\section*{X-ray resolution with avalanche gain}

\subsection*{Two carrier numbers, two gains}

A Mn K$\alpha$ photon of energy $E=5.9$~keV is absorbed in a model silicon avalanche diode. It creates $n=N+s$ or $n=N-s$ primary carriers with equal probability, with assumed values $N=1600$ and $s=14$. The model's energy per pair is $w=E/N=3.69$~eV, and its Fano factor is $F=\mathrm{Var}(n)/N=s^2/N=0.1225$.

Each primary, independently of the others and of $n$, delivers $g=1$ or $g=2M-1$ electrons with equal probability. The mean gain is $M=50$. The amplifier adds an independent charge $\xi$ of zero mean and standard deviation $\sigma$, the equivalent noise charge, assumed independent of $M$. Charges are counted in electrons at the amplifier input.

\emph{Predict the mean and variance of the measured charge $Q$ at fixed $n$.}

If $k$ primaries multiply, $Q=n+2(M-1)k+\xi$. The number $k$ is binomial, with mean $n/2$ and variance $n/4$, so
\begin{equation}
\langle Q\rangle_n=Mn,\qquad \mathrm{Var}_n(Q)=n(M-1)^2+\sigma^2 .
\end{equation}

\emph{Predict how the spread of $n$ enters.}

The law of total variance adds the variance of the conditional mean to the mean of the conditional variance:
\begin{equation}
\mathrm{Var}(Q)=M^2s^2+N(M-1)^2+\sigma^2 .
\end{equation}
The energy estimate $wQ/M$ has mean $E$ and a standard deviation $\Delta E$ given by
\begin{equation}\label{eq:model}
\left(\frac{\Delta E}{E}\right)^2=\frac{F+(1-1/M)^2}{N}+\frac{\sigma^2}{(MN)^2}.
\end{equation}

\subsection*{The general statement}

\emph{Predict what replaces $(1-1/M)^2$ for other gain distributions.}

Keep the independence premises, but allow any distributions of $n$ and $g$ with finite variance, the same for every primary's gain. Define the excess noise factor $F_{\rm ex}=\langle g^2\rangle/M^2$. Then $\mathrm{Var}_n(Q)=nM^2(F_{\rm ex}-1)+\sigma^2$, and the same steps give
\begin{equation}\label{eq:general}
\left(\frac{\Delta E}{E}\right)^2=\frac{F+F_{\rm ex}-1}{N}+\frac{\sigma^2}{(MN)^2}.
\end{equation}
The two-valued gain has
\begin{equation}
F_{\rm ex}=\frac{1+(2M-1)^2}{2M^2}=1+\left(1-\frac1M\right)^2=1.96,
\end{equation}
so \eqref{eq:general} reproduces \eqref{eq:model}.

\subsection*{When gain helps}

\emph{Predict whether gain narrows the line for both a noisy and a quiet amplifier.}

Without multiplication, $M=F_{\rm ex}=1$. Subtracting this case from \eqref{eq:general} shows that gain reduces $\Delta E$ if and only if
\begin{equation}
\sigma^2\left(1-\frac1{M^2}\right)>N(F_{\rm ex}-1).
\end{equation}
The electronic variance removed must exceed the multiplication variance added. In the model with $M>1$ this reads $\sigma>\sqrt{N(M-1)/(M+1)}$, a threshold of 39.2 electrons at $M=50$. Two assumed amplifiers lie on opposite sides of it:

\begin{center}
\begin{tabular}{ccc}
$\sigma$ (electrons) & $\Delta E$ without gain (eV) & $\Delta E$ at $M=50$ (eV)\\
\hline
200 & 739.3 & 154.2\\
20 & 90.0 & 153.5
\end{tabular}
\end{center}

Gain narrows the line for the noisy amplifier and broadens it for the quiet one.

\emph{Predict whether more gain would help the noisy amplifier further.}

Completing the square in $1/M$ turns \eqref{eq:model} into
\begin{equation}
\left(\frac{\Delta E}{E}\right)^2=\frac FN+\frac{\sigma^2}{N(N+\sigma^2)}+\frac{N+\sigma^2}{N^2}\left(\frac1M-\frac{N}{N+\sigma^2}\right)^2 .
\end{equation}
The minimum lies at $M_*=1+\sigma^2/N$. For $\sigma=200$ the model gives $M_*=26$ and $\Delta E=153.6$~eV, above the Fano width $w\sqrt{FN}=51.6$~eV. The gain $M=50$ is already past this optimum, and raising it broadens the line.

The standard deviation $\Delta E$ from \eqref{eq:model} is plotted against the mean gain $M$ for the noisy ($\sigma=200$) and the quiet ($\sigma=20$) amplifier, at fixed $E=5.9$~keV, $N=1600$ and $F=0.1225$. The noisy curve falls steeply to a very shallow minimum at $M_*=26$, while the quiet one dips only slightly, at $M_*=1.25$, and then rises. At large gain the amplifier no longer matters, and both approach $w\sqrt{(F+1)N}=156.3$~eV, well above the Fano width.

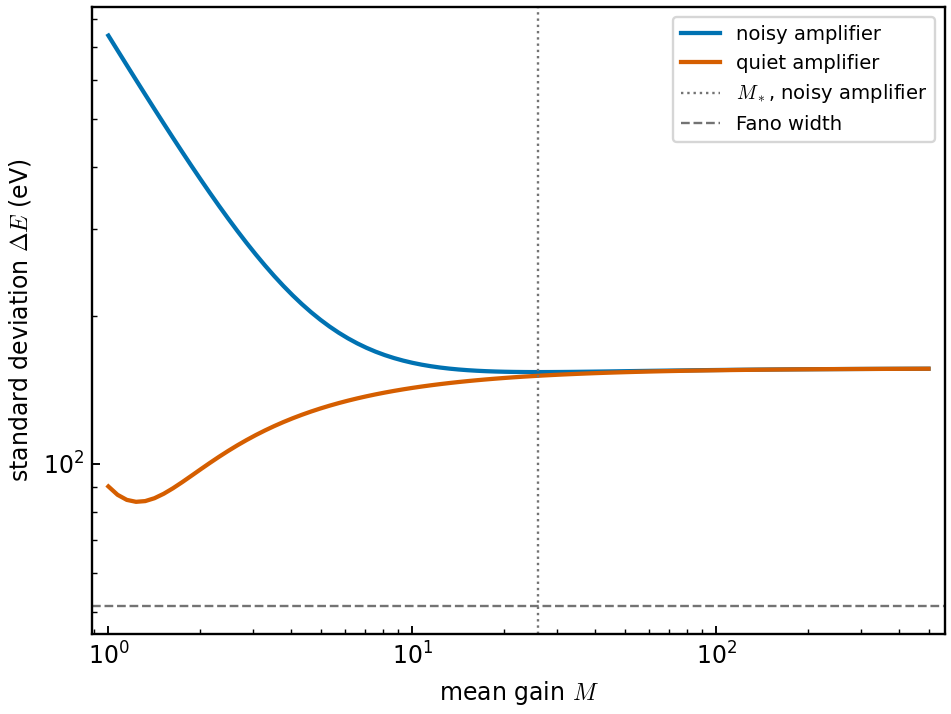

